Frozen reference coupling in Mukherjee's state-specific multireference perturbation theory

Statement

Let the determinants |m⟩, |n⟩ span a complete reference space, and let |l⟩ denote those outside it. The Hamiltonian H is real and symmetric, and the zeroth-order operator H⁰ is diagonal in the determinants. Within the reference space H has a nondegenerate eigenvalue E₀ with normalised coefficients cₘ, none of them zero. Each reference has its own excitation operator Tₘ, with amplitudes t(l,m) = ⟨l|Tₘ|m⟩. The first-order amplitudes obey the linear system, taken to be nonsingular,

t(l,m) = [Hₗₘ + Σ(n≠m) ⟨l|Tₙ|m⟩ Hₘₙ cₙ/cₘ] / [(E₀ − Hₘₘ) + (H⁰ₘₘ − H⁰ₗₗ)].  (1)

The energy E and the relaxed coefficients Cₘ follow from diagonalising

H̃ₘₙ = Hₘₙ + Wₘₙ,  Wₘₙ = ⟨m|HTₙ|n⟩ = Σₗ Hₘₗ t(l,n).  (2)

Equation (1) assumes a frozen coupling between the references: it contains Hₘₙ, c and E₀ in place of H̃ₘₙ, C and E. For two references, dropping this one assumption has the following leading effect. Define

E⁽²⁾ = Σₘₙ cₘWₘₙcₙ,  δκₘ = E⁽²⁾ − Wₘₘ.  (3)

The amplitude changes δt solve the system (1) with Hₗₘ replaced by the source

S(l,m) = [⟨l|Tₙ|m⟩ − t(l,m)] δκₘ,  n ≠ m,  (4)

built from the frozen amplitudes. The energy changes by

δE = Σₘₙ cₘcₙ Σₗ Hₘₗ δt(l,n).  (5)

If every Hₗₘ carries a factor λ, then δt is of order λ³ and δE of order λ⁴, with a remainder of order λ⁶.

Where the assumption enters

The Jeziorski–Monkhorst ansatz is Ψ = Σₘ e^(Tₘ)|m⟩Cₘ. Every term of Tₘ creates an inactive hole or a virtual particle, so ⟨n|Tₘ = 0. Write Lₘ = e^(−Tₘ)He^(Tₘ) and H̃ₘₙ = ⟨m|Lₙ|n⟩ = ⟨m|He^(Tₙ)|n⟩, and let Q project on the outer determinants. Insert e^(Tₘ)(Q + Σₙ|n⟩⟨n|)e^(−Tₘ) = 1 in front of H in each term of HΨ = EΨ, and exchange m and n in the double sum:

Σₘ [e^(Tₘ)QLₘ|m⟩Cₘ + Σₙ e^(Tₙ)|m⟩H̃ₘₙCₙ − E e^(Tₘ)|m⟩Cₘ] = 0.

The sufficiency conditions set each bracket to zero. Projection on ⟨m| gives Σₙ H̃ₘₙCₙ = ECₘ, and projection on ⟨l|e^(−Tₘ) gives

⟨l|Lₘ|m⟩ + Σ(n≠m) ⟨l|e^(−Tₘ)e^(Tₙ)|m⟩ κₘₙ = 0,  κₘₙ = H̃ₘₙCₙ/Cₘ.  (6)

Linearise the matrix elements in T, and replace H by H⁰ in the commutator [H,Tₘ]. Then H̃ takes the form (2), and (6) becomes

Hₗₘ + (H⁰ₗₗ − H⁰ₘₘ) t(l,m) + Σ(n≠m) [⟨l|Tₙ|m⟩ − t(l,m)] κₘₙ = 0.  (7)

The assumption enters here, as κₘₙ = Hₘₙcₙ/cₘ. The reference eigenvalue equation then gives Σ(n≠m) κₘₙ = E₀ − Hₘₘ, and solving (7) for t(l,m) yields (1).

Proof of the correction

Keep (2) and (7), but take κ from (6). With two references each m has a single coupling κₘ, and row m of the eigenvalue equation reads

κₘ = E − H̃ₘₘ.

Since W is of order λ², first-order perturbation of the eigenvalue gives E = E₀ + E⁽²⁾ + O(λ⁴). Subtracting the frozen value E₀ − Hₘₘ leaves δκₘ of (3), of order λ².

Varying t and κ in (7) reproduces the same linear system for δt, with (4) in place of Hₗₘ. Hence δt is of order λ³, and H̃ₘₙ changes by Σₗ Hₘₗ δt(l,n), of order λ⁴. The left and right eigenvectors of H̃ equal c up to terms of order λ², which gives (5) and its remainder.

Size in a model of singlet CH₂

The model has two electron pairs in four orbitals: a bonding orbital i, an in-plane lone-pair orbital a, an out-of-plane orbital b and a virtual orbital u. Each orbital is empty or doubly occupied. A pair in orbital p has energy ε(p) and moves to q with matrix element K(p,q). H⁰ is the diagonal part of H.

The references are |1⟩ = i²a² and |2⟩ = i²b². The outer determinants are |3⟩ = i²u², |4⟩ = a²b², |5⟩ = a²u² and |6⟩ = b²u². Their nonzero couplings to the references are H₃₁ = K(a,u), H₃₂ = K(b,u), H₄₁ = K(i,b), H₄₂ = K(i,a) and H₅₁ = H₆₂ = K(i,u).

The excitation i² → u² acts on both references with the same gap Δ = ε(u) − ε(i). Thus t(5,1) = t(6,2) = −K(i,u)/Δ and t(6,1) = t(5,2) = 0 solve (7) for any κ, and their sources vanish. This excitation adds −K(i,u)²/Δ to W₁₁, W₂₂ and E⁽²⁾ alike, so it cancels in δκₘ. Its energy is additive and leaves δE unchanged.

An excitation leading from one reference to |3⟩ or |4⟩ annihilates the other reference, so ⟨l|Tₙ|m⟩ = 0 for n ≠ m. Put Dₗ = Hₗₗ − E₀ and gₗ = Σₘ Hₗₘcₘ. With l = 3, 4, equations (1) to (5) give

t(l,m) = −Hₗₘ/Dₗ,  δt(l,m) = t(l,m) δκₘ/Dₗ,

δκₘ = Σₗ (Hₗₘ² − gₗ²)/Dₗ,

δE = −Σₗ (gₗ/Dₗ²) Σₘ Hₗₘ cₘ δκₘ.  (8)

All parameters are assumed, so the results are the model's. Relative to ε(a), the pair energies are ε(i) = −20 eV, ε(b) = 4 eV and ε(u) = 20 eV. The couplings are K(a,b) = 0.8 eV, K(a,u) = 1.5 eV, K(b,u) = 1.0 eV, K(i,u) = 1.5 eV and K(i,a) = K(i,b) = 0.5 eV.

For the lower root, c₁ = 0.982 and c₂ = −0.189. The frozen theory gives E⁽²⁾ = −145 meV. Diagonalising (2) adds a relaxation energy of −1.89 meV and moves the coefficient ratio from c₂/c₁ = −0.193 to C₂/C₁ = −0.171.

Releasing the coupling gives δκ₁ = 33.7 meV and δκ₂ = −28.3 meV. The amplitude t(3,1) changes by 0.17 %, and (8) gives

δE = −0.187 meV.

This is 0.13 % of E⁽²⁾ and about a tenth of the relaxation energy. Iterating (2) and (7) to self-consistency gives a shift of −0.181 meV.

The correction δE stays negative and close to a tenth of the relaxation energy when the gap ε(b) − ε(a) between the references is varied, with the other pair energies and all couplings held at the values above. Both are largest in magnitude at a gap of roughly twice the coupling K(a,b) = 0.8 eV. They shrink towards degeneracy and also at large gaps, where |1⟩ dominates.

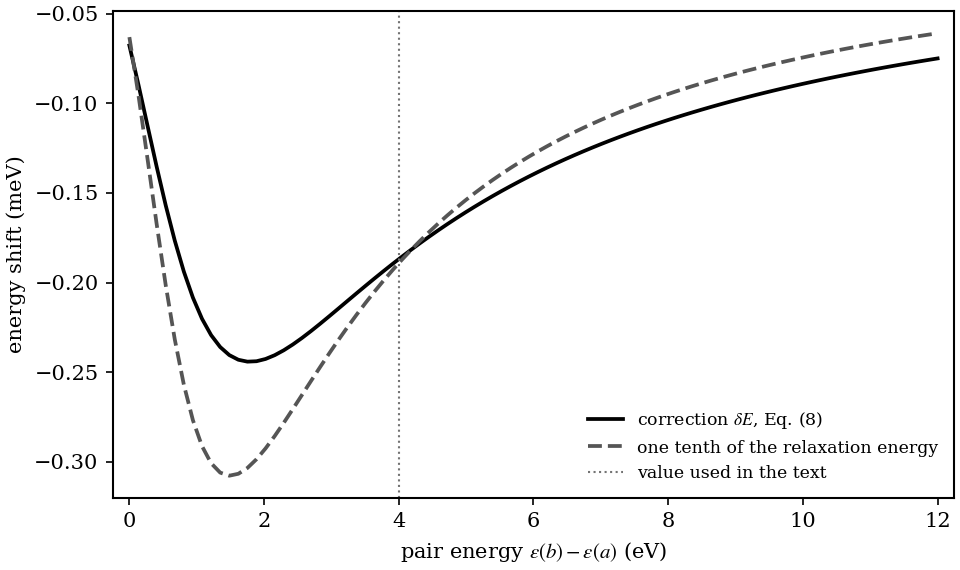

The lowest eigenvalue of H among all six determinants lies 3.55 meV above the frozen-coupling energy. The correction δE has the opposite sign and less than a tenth of that size, so the frozen coupling does not account for the error of the second-order energy in this model.